# Absorption and bandwidth of a mirror-backed nanowire film

We model the absorber of a superconducting nanowire detector on silicon as a thin resistive sheet, separated from a metal mirror by a transparent spacer. This page derives the fraction $A$ of the incident power that the sheet absorbs, the conditions for $A=1$, and the width of the absorption band.

## Premises and conventions

1. **Light.** A monochromatic plane wave travels along $+z$ at normal incidence. Its vacuum wavelength is $\lambda$, its frequency is $\nu=c/\lambda$, and $k_0=2\pi/\lambda$. Fields are complex amplitudes with time factor $e^{-i\omega t}$, where $\omega=2\pi\nu$. The electric field $E$ points along $x$, and the magnetic field $H$ is counted along $\hat z\times\hat x$. Units are SI, and $Z_0=\mu_0c$ is the impedance of vacuum.
2. **Dielectrics.** The entrance medium fills $z<0$ and has index $n_1$. The spacer fills $0<z<d$ and has index $n$. Both are non-magnetic, and both indices are real, positive and independent of frequency.
3. **Mirror.** A perfect conductor begins at $z=d$, so $E(d)=0$. No field reaches the silicon substrate behind it.
4. **Sheet.** The absorber lies at $z=0$, has zero thickness, and carries a current per unit width $K=E(0)/R_s$. The sheet resistance $R_s$ describes the response at the optical frequency. It is real, positive and constant across the band; Step 6 relaxes the first two of these conditions to allow a reactive part.
5. **Wires.** The absorber consists of parallel wires that cover a fraction $f$ of the plane and are cut from a film of optical sheet resistance $R_f$. The electric field is along the wires and the pitch is much smaller than the wavelength. We replace the array by a uniform sheet, taking the same field to act on wires and gaps. The area-averaged current is then $K=fE(0)/R_f$, so $R_s=R_f/f$.

Two dimensionless quantities describe the stack, the normalized sheet admittance $y$ and the phase thickness $p$ of the spacer:

$$
y=\frac{Z_0}{R_s}=\frac{fZ_0}{R_f},\qquad p=nk_0d=\frac{2\pi nd}{\lambda}. \tag{1}
$$

## Step 1: Fields on the two sides of the sheet

In a uniform medium of index $n_j$, Faraday's and Ampère's laws reduce to

$$
\frac{dE}{dz}=ik_0Z_0H,\qquad Z_0\frac{dH}{dz}=ik_0n_j^2E. \tag{2}
$$

Eliminating $H$ gives $E''+n_j^2k_0^2E=0$, whose solutions are $e^{\pm in_jk_0z}$. Once $E$ is chosen, the first of Eqs. (2) fixes $H$.

The entrance medium holds the incident wave, of amplitude $E_0$, and a reflected wave, of amplitude $rE_0$:

$$
E=E_0\left(e^{in_1k_0z}+re^{-in_1k_0z}\right),\qquad Z_0H=n_1E_0\left(e^{in_1k_0z}-re^{-in_1k_0z}\right). \tag{3}
$$

In the spacer the field must vanish at the mirror. This selects a standing wave, with an amplitude $bE_0$ still to be found:

$$
E=bE_0\sin[nk_0(d-z)],\qquad Z_0H=inbE_0\cos[nk_0(d-z)]. \tag{4}
$$

Just behind the sheet, Eq. (4) gives $Z_0H/E=in\cot p$. The spacer and mirror together therefore act on the sheet as a purely imaginary admittance.

## Step 2: Matching at the sheet

Apply Faraday's law to a thin loop that straddles $z=0$. The magnetic flux through it vanishes as the loop is flattened, so $E$ is continuous. Ampère's law on such a loop encloses the sheet current, so $H(0^-)-H(0^+)=K=E(0)/R_s$. Inserting Eqs. (3) and (4) into these two conditions gives

$$
1+r=b\sin p,\qquad n_1(1-r)-inb\cos p=y(1+r). \tag{5}
$$

The first equation gives $r=b\sin p-1$. Putting this into the second gives $2n_1=b\,[(n_1+y)\sin p+in\cos p]$. Hence

$$
b=\frac{2n_1}{D},\qquad r=\frac{(n_1-y)\sin p-in\cos p}{D},\qquad D=(n_1+y)\sin p+in\cos p. \tag{6}
$$

The denominator $D$ cannot vanish, because $\sin p$ and $\cos p$ have no common zero. The field that drives the wires is

$$
E(0)=E_0\,\frac{2n_1\sin p}{D}. \tag{7}
$$

## Step 3: Absorbed power

The time-averaged power per unit area flowing along $z$ is $\tfrac12\mathrm{Re}(EH^*)$. For the incident wave this equals $n_1|E_0|^2/(2Z_0)$. The sheet dissipates a power per unit area $\tfrac12\mathrm{Re}[KE(0)^*]=y|E(0)|^2/(2Z_0)$. The absorptance is the ratio of the two:

$$
A=\frac{y}{n_1}\left|\frac{E(0)}{E_0}\right|^2=\frac{4n_1y\sin^2p}{(n_1+y)^2\sin^2p+n^2\cos^2p}. \tag{8}
$$

When $\sin p=0$, the sheet lies at a node of the standing wave and $A=0$. For any other $p$ we divide through by $\sin^2p$ and obtain the main result:

$$
\boxed{A=\frac{4n_1y}{(n_1+y)^2+n^2\cot^2p}} \tag{9}
$$

Energy conservation gives a second route. In the spacer $EH^*$ is purely imaginary by Eq. (4), so no net power flows toward the mirror, and whatever is not reflected is absorbed in the sheet. From Eq. (6),

$$
|r|^2=\frac{(n_1-y)^2+n^2\cot^2p}{(n_1+y)^2+n^2\cot^2p}. \tag{10}
$$

Since $(n_1+y)^2-(n_1-y)^2=4n_1y$, the quantity $1-|r|^2$ reproduces Eq. (9).

## Step 4: Conditions for complete absorption

The numerator of Eq. (10) is a sum of two squares. It vanishes if and only if both terms vanish, that is, for $y=n_1$ and $\cot p=0$. At a design wavelength $\lambda_0$ these conditions read

$$
R_s=\frac{Z_0}{n_1},\qquad d=\frac{q\lambda_0}{4n},\qquad q=1,3,5,\dots \tag{11}
$$

An odd quarter-wave spacer puts the sheet at an antinode of the spacer's electric field, where $H(0^+)=0$. The incident wave then sees the sheet alone as its load, and the first condition matches that load to the wave impedance of the entrance medium. By Eq. (1) the matching fill factor is $f_*=n_1R_f/Z_0$. Because $f\le1$, it can be reached when $R_f\le Z_0/n_1$.

For any $y$, Eq. (9) is largest at $\cot p=0$, where it takes the peak value

$$
A_0=\frac{4n_1y}{(n_1+y)^2}=1-\left(\frac{n_1-y}{n_1+y}\right)^2. \tag{12}
$$

The peak depends on neither the spacer index nor the order $q$, and it falls below unity quadratically in the mismatch $n_1-y$.

To isolate the effect of the mirror, remove it and let the spacer medium fill $z>0$. The field there is a travelling wave with $Z_0H/E=n$. The matching conditions become $E(0)=E_0(1+r)$ and $n_1(1-r)=(n+y)(1+r)$, so $E(0)/E_0=2n_1/(n_1+n+y)$. The first equality of Eq. (8) then gives

$$
A_{\text{no mirror}}=\frac{4n_1y}{(n_1+n+y)^2}\le\frac{n_1}{n_1+n}. \tag{13}
$$

The bound follows from $(n_1+n+y)^2\ge4(n_1+n)y$ and is reached at $y=n_1+n$. Without the mirror, no choice of sheet resistance gives complete absorption.

## Step 5: Bandwidth and thickness tolerance

Fix the spacer at $d=q\lambda_0/(4n)$ and let $\nu_0=c/\lambda_0$. With $n$ constant, $p$ is proportional to frequency. We write

$$
p=\frac{q\pi}{2}+\delta,\qquad \delta=\frac{q\pi}{2}\,\frac{\nu-\nu_0}{\nu_0}. \tag{14}
$$

For odd $q$ we have $\cot p=-\tan\delta$, and Eq. (9) becomes

$$
A=\frac{A_0}{1+\left(\dfrac{n}{n_1+y}\right)^2\tan^2\delta}. \tag{15}
$$

The line is symmetric in frequency. It falls monotonically from $A_0$ at $\delta=0$ to zero at $\delta=\pm\pi/2$, which corresponds to $\nu=\nu_0(1\pm1/q)$.

Define the band as the interval around $\nu_0$ in which $A\ge\eta A_0$, for a chosen level $0<\eta<1$. At its edges the denominator of Eq. (15) equals $1/\eta$, so the edges lie at $\delta=\pm\delta_\eta$ with

$$
\delta_\eta=\arctan\left(\frac{n_1+y}{n}\sqrt{\frac1\eta-1}\right). \tag{16}
$$

By Eq. (14) the edge frequencies are $\nu_0(1\pm u)$, where $u=2\delta_\eta/(q\pi)$. The full fractional bandwidth is

$$
\boxed{\frac{\Delta\nu}{\nu_0}=2u=\frac{4}{q\pi}\arctan\left(\frac{n_1+y}{n}\sqrt{\frac1\eta-1}\right)} \tag{17}
$$

It is inversely proportional to the order $q$, and it grows when the spacer index is lowered. For a matched sheet and $\eta=1/2$, the argument of the arctangent reduces to $2n_1/n$.

Since $\delta_\eta<\pi/2$, we have $u<1$, and both edge frequencies are positive. The edge wavelengths and their separation are

$$
\lambda_-=\frac{\lambda_0}{1+u},\qquad \lambda_+=\frac{\lambda_0}{1-u},\qquad \Delta\lambda=\frac{2u\lambda_0}{1-u^2}. \tag{18}
$$

In wavelength, the band thus extends farther on the long side of $\lambda_0$ than on the short side.

The same line shape fixes the thickness tolerance. At the fixed wavelength $\lambda_0$, a thickness error $\Delta d$ produces a phase error $\delta=2\pi n\,\Delta d/\lambda_0$. The absorptance stays at or above $\eta A_0$ for

$$
|\Delta d|\le\frac{\lambda_0\,\delta_\eta}{2\pi n}. \tag{19}
$$

This tolerance does not contain $q$. Raising the order narrows the band but leaves the permitted thickness error unchanged.

## Step 6: A sheet with a reactive part

Let the sheet admittance be complex, $y=y'+iy''$ with $y'>0$. Steps 1 and 2 hold unchanged, since they do not use the reality of $y$ except to show that $D\neq0$. That remains true: the real part of $D$ vanishes at $\sin p=0$, and there its imaginary part is $\pm n$. The dissipated power per unit area becomes $y'|E(0)|^2/(2Z_0)$, and Eq. (7) gives

$$
A=\frac{4n_1y'}{(n_1+y')^2+(y''+n\cot p)^2}. \tag{20}
$$

Absorption is now complete for $y'=n_1$ and $n\cot p=-y''$, that is, at $p=q\pi/2+\arctan(y''/n)$. The spacer cancels the reactive part, and the odd quarter-wave rule of Eq. (11) is the case $y''=0$.

## Numerical illustration: NbN over a three-quarter-wave oxide spacer

Consider a model of an NbN nanowire film over a silicon dioxide spacer of order $q=3$, designed for a wavelength of 1064 nm. We assume an entrance index of 1, a spacer index of 1.45, a real optical sheet resistance of 300 Ω for the unpatterned film, and a fill factor of 0.5. All four are assumed parameters, so the results below belong to this model and are not measured properties of NbN or silicon dioxide.

**Spacer.** Equation (11) gives a thickness of 550 nm.

**Peak.** The patterned sheet has a resistance $R_s$ of 600 Ω. With $Z_0$ equal to 376.7 Ω, its admittance $y$ is 0.628, and Eq. (12) gives a peak absorptance of 0.948. Raising the fill factor to 0.796 would match the sheet and make the absorption complete.

**Effect of the mirror.** Without the mirror, the same sheet would absorb a fraction 0.265 by Eq. (13), and no sheet resistance could give more than 0.408. The mirror raises the absorptance of this sheet by a factor of 3.57.

**Band.** Equations (16) to (18) give:

| Level $\eta$ | $\delta_\eta$ (rad) | $\Delta\nu/\nu_0$ | $\lambda_-$ (nm) | $\lambda_+$ (nm) | $\Delta\lambda$ (nm) |
|---|---|---|---|---|---|
| 0.9 | 0.358 | 0.152 | 988.9 | 1151.5 | 162.6 |
| 0.5 | 0.843 | 0.358 | 902.5 | 1295.9 | 393.3 |

The absorptance falls to zero at 798 nm and 1596 nm, where the spacer is one wavelength and half a wavelength thick, respectively. By Eq. (17), the frequency width at either level is one third of that for a quarter-wave spacer under the same sheet.

The absorptance $A$ of Eq. (9) is plotted against wavelength for $n_1=$ 1, $n=$ 1.45 and $R_f=$ 300 Ω. With $f=$ 0.5, the spacers of order $q=1$ and $q=3$ reach the same peak of 0.948 at 1064 nm, well above the 0.265 absorbed without the mirror, but the $q=3$ band is narrower, and both extend farther toward long wavelengths. Raising the fill factor to $f_*=$ 0.796 lifts the $q=3$ peak to unity and leaves its zeros in place.

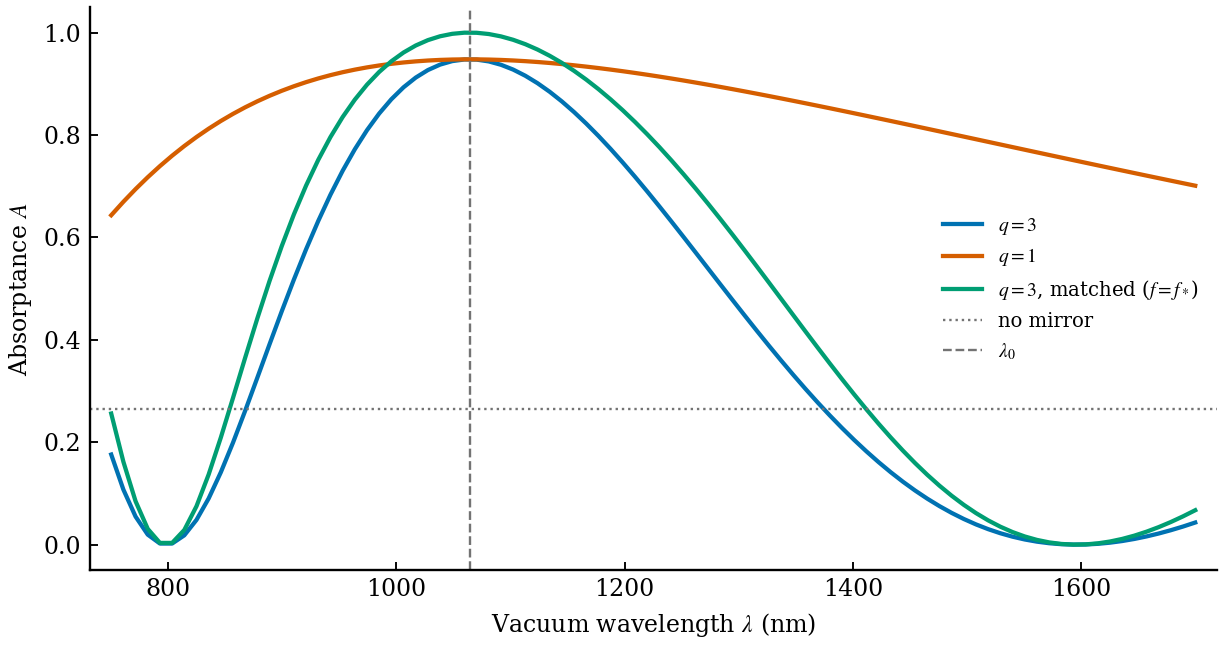

**Tolerance.** By Eq. (19), the absorptance at 1064 nm stays at or above 0.9 of its peak value for a spacer thickness within ±41.8 nm of 550 nm.